\section*{Static diethylzinc holds on nanotube powder: what happens when one parameter is doubled?}

\subsection*{Model}

At time $t=0$ a charge of diethylzinc (DEZ) is sealed in a gas volume $V$ with carbon nanotube powder of area $A$, carrying $q$ hydroxyl groups per unit area. We assume that each hydroxyl binds one molecule irreversibly,
\begin{equation}
\mathrm{{-}OH+Zn(C_2H_5)_2\longrightarrow {-}OZnC_2H_5+C_2H_6},
\end{equation}
that the ethane is inert, and that the vessel walls take up nothing. The gas is ideal, at constant temperature $T$, and well mixed, so every site in the powder sees the same DEZ concentration $c$. An initial DEZ pressure $p_0$ gives $c_0=p_0/(k_BT)$. The coverage $\theta$, the fraction of hydroxyls that have reacted, starts at zero.

Molecules of mass $M$ strike the surface with flux $c\sqrt{k_BT/(2\pi M)}$, and we take the reaction probability per collision to be $s(1-\theta)$ with constant $s$. The rate law and the balance of molecules are
\begin{equation}
q\frac{d\theta}{dt}=kc(1-\theta),\qquad k=s\sqrt{\frac{k_BT}{2\pi M}},\qquad V(c_0-c)=qA\theta .
\end{equation}
Define the nominal exposure $a=kc_0t/q$ and the site ratio $r=qA/(c_0V)$, the number of sites per molecule charged. Then $c=c_0(1-r\theta)$ and
\begin{equation}\label{eq:rate}
\frac{d\theta}{da}=(1-\theta)(1-r\theta).
\end{equation}
Separating variables and using partial fractions gives, for $r\neq1$,
\begin{equation}\label{eq:exposure}
a=\int_0^\theta\frac{dx}{(1-x)(1-rx)}=\frac{1}{1-r}\ln\frac{1-r\theta}{1-\theta},
\end{equation}
and hence
\begin{equation}\label{eq:theta}
\theta(a,r)=\frac{E-1}{E-r},\qquad E=e^{(1-r)a}.
\end{equation}
For $r=1$ the integral gives $\theta=a/(1+a)$. In a long hold $\theta$ tends to $1$ if $r\le1$; if $r>1$ the precursor runs out and $\theta$ tends to $1/r$.

\subsection*{Question}

Our baseline is a hold of $10$ s over $0.1$ g of powder, with $V=1000\,\mathrm{cm^3}$, $T=400$ K, $p_0=200$ Pa and $M=123.5$ amu. The model powder has an assumed specific area of $200\,\mathrm{m^2/g}$, an assumed $q=1\,\mathrm{nm^{-2}}$ and an assumed $s=1 \times 10^{-7}$; all results below belong to this model. The baseline has $q/(kc_0)=4.22$ s, $a=2.37$, $r=0.552$ and a final coverage $\theta_0=0.809$.

Predict how the final coverage, and the time $t_*$ needed to reach $\theta_*=0.95$, respond to doubling each of the following:
\begin{enumerate}
\item the reaction probability $s$;
\item the volume, at fixed $p_0$;
\item the pressure $p_0$;
\item the powder mass, at fixed gas volume;
\item the volume, at a fixed number of DEZ molecules;
\item the hydroxyl density $q$, at fixed $s$.
\end{enumerate}

\subsection*{Answer by reasoning}

\textbf{Signs.} The integrand in Eq.~\eqref{eq:exposure} is positive and grows with $r$, so coverage rises with $a$ and falls with $r$. Changes 1, 2 and 3 turn $(a,r)$ into $(2a,r)$, $(a,r/2)$ and $(2a,r/2)$. All three raise the coverage, and change 3 raises it most because it acts through both variables. Changes 4, 5 and 6 give $(a,2r)$, $(a/2,r)$ and $(a/2,2r)$. All three lower it, change 6 most.

\textbf{Sizes.} The consumed fraction of the charge, $u=r\theta$, obeys $du/d(ra)=(1-u)(1-u/r)$, which has the form of Eq.~\eqref{eq:rate}. Therefore
\begin{equation}
u=\theta(ra,1/r),
\end{equation}
and at fixed $ra$ the consumed fraction grows with $r$. Changes 3 and 6 both keep $ra$ fixed. Change 3 halves $r$ and lowers $u$, so the coverage less than doubles. Change 6 doubles $r$ and raises $u$, so more than half the coverage remains. Since these are the extreme cases, all six coverages lie between $\theta_0/2$ and $2\theta_0$.

\textbf{Times.} The time $t_*$ is $q/(kc_0)$ times the integral in Eq.~\eqref{eq:exposure} taken up to $\theta_*$. Change 1 halves it and change 5 doubles it. Change 2 shortens it by reducing depletion, and change 3 halves that shorter time. Changes 4 and 6 raise the site ratio to $1.10$, which caps the coverage at $0.905$, below the target.

\subsection*{Answer by calculation}

Equations~\eqref{eq:theta} and \eqref{eq:exposure} give:

\begin{center}
\begin{tabular}{lcccccc}
\hline
Doubled & $a$ & $r$ & $\theta$ & $\theta/\theta_0-1$ (\%) & $u$ & $t_*$ (s)\\
\hline
Baseline & $2.37$ & $0.552$ & $0.809$ & $0$ & $0.447$ & $21.2$\\
1. $s$ & $4.74$ & $0.552$ & $0.943$ & $+16.6$ & $0.521$ & $10.6$\\
2. $V$, fixed $p_0$ & $2.37$ & $0.276$ & $0.863$ & $+6.7$ & $0.238$ & $15.7$\\
3. $p_0$ & $4.74$ & $0.276$ & $0.976$ & $+20.8$ & $0.270$ & $7.84$\\
4. Powder mass & $2.37$ & $1.10$ & $0.677$ & $-16.2$ & $0.748$ & not reached\\
5. $V$, fixed charge & $1.19$ & $0.552$ & $0.610$ & $-24.6$ & $0.337$ & $42.4$\\
6. $q$ & $1.19$ & $1.10$ & $0.527$ & $-34.8$ & $0.582$ & not reached\\
\hline
\end{tabular}
\end{center}

Doubling the hold time doubles $a$ and gives the coverage of change 1. No enlargement of the vessel at the baseline pressure and hold time matches this, because $r\to0$ gives $\theta=1-e^{-a}=0.907$.

Changes 4 and 6 lower the coverage but bind more zinc: the charge is unchanged and $u$ rises by $67.6$\% and $30.4$\%, respectively.

At the baseline hold time, dilution (change 5) costs more coverage than extra powder (change 4). The order reverses at a hold of $17.1$ s, as the diluted charge can still saturate its powder while the doubled load cannot be saturated. To restore the whole baseline curve $\theta(t)$ for twice the powder, double $V$ at fixed $p_0$ as well, which returns both $kc_0/q$ and $r$ to their original values.

The coverage $\theta$ is plotted against hold time for the baseline, with $q/(kc_0)=4.22$ s and $r=0.552$, and for changes 2 to 6; change 1 would be the baseline curve traversed twice as fast. The diluted charge (change 5) starts more slowly than the doubled load (change 4), overtakes it at $17.1$ s and reaches $\theta_*=0.95$ at $42.4$ s. The curves for changes 4 and 6 never reach the target, because the charge can cover only a fraction $0.905$ of their sites.

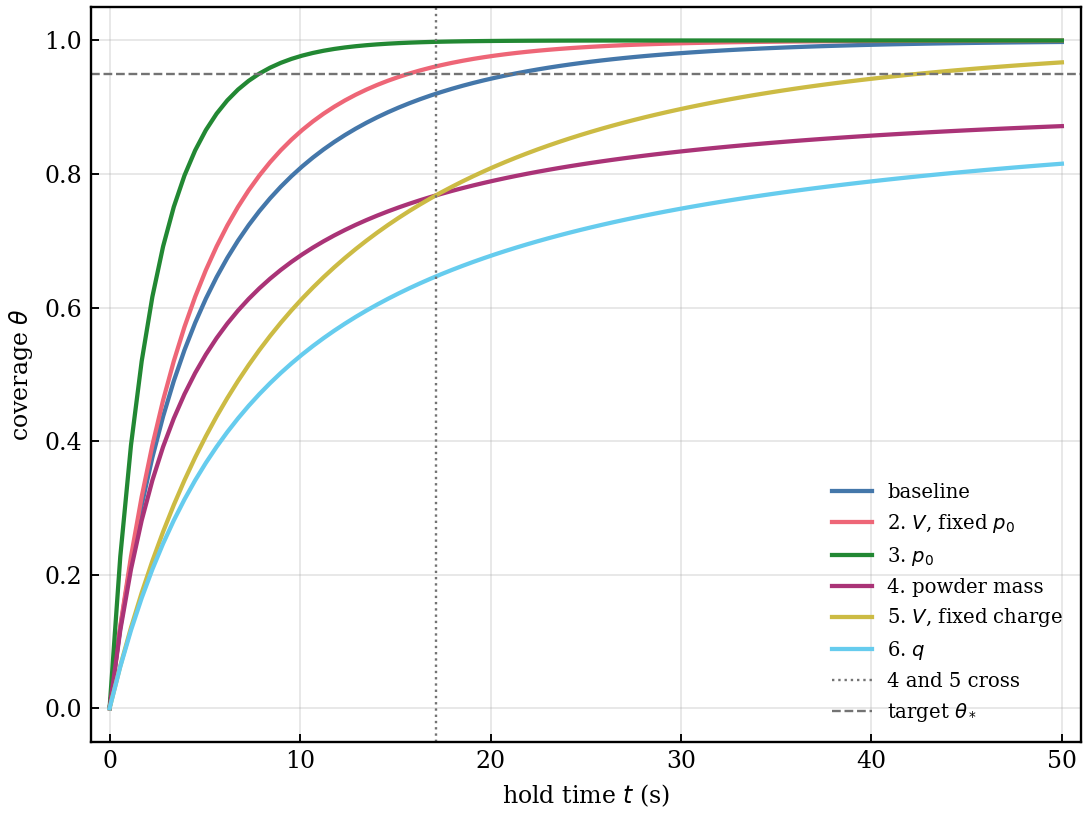

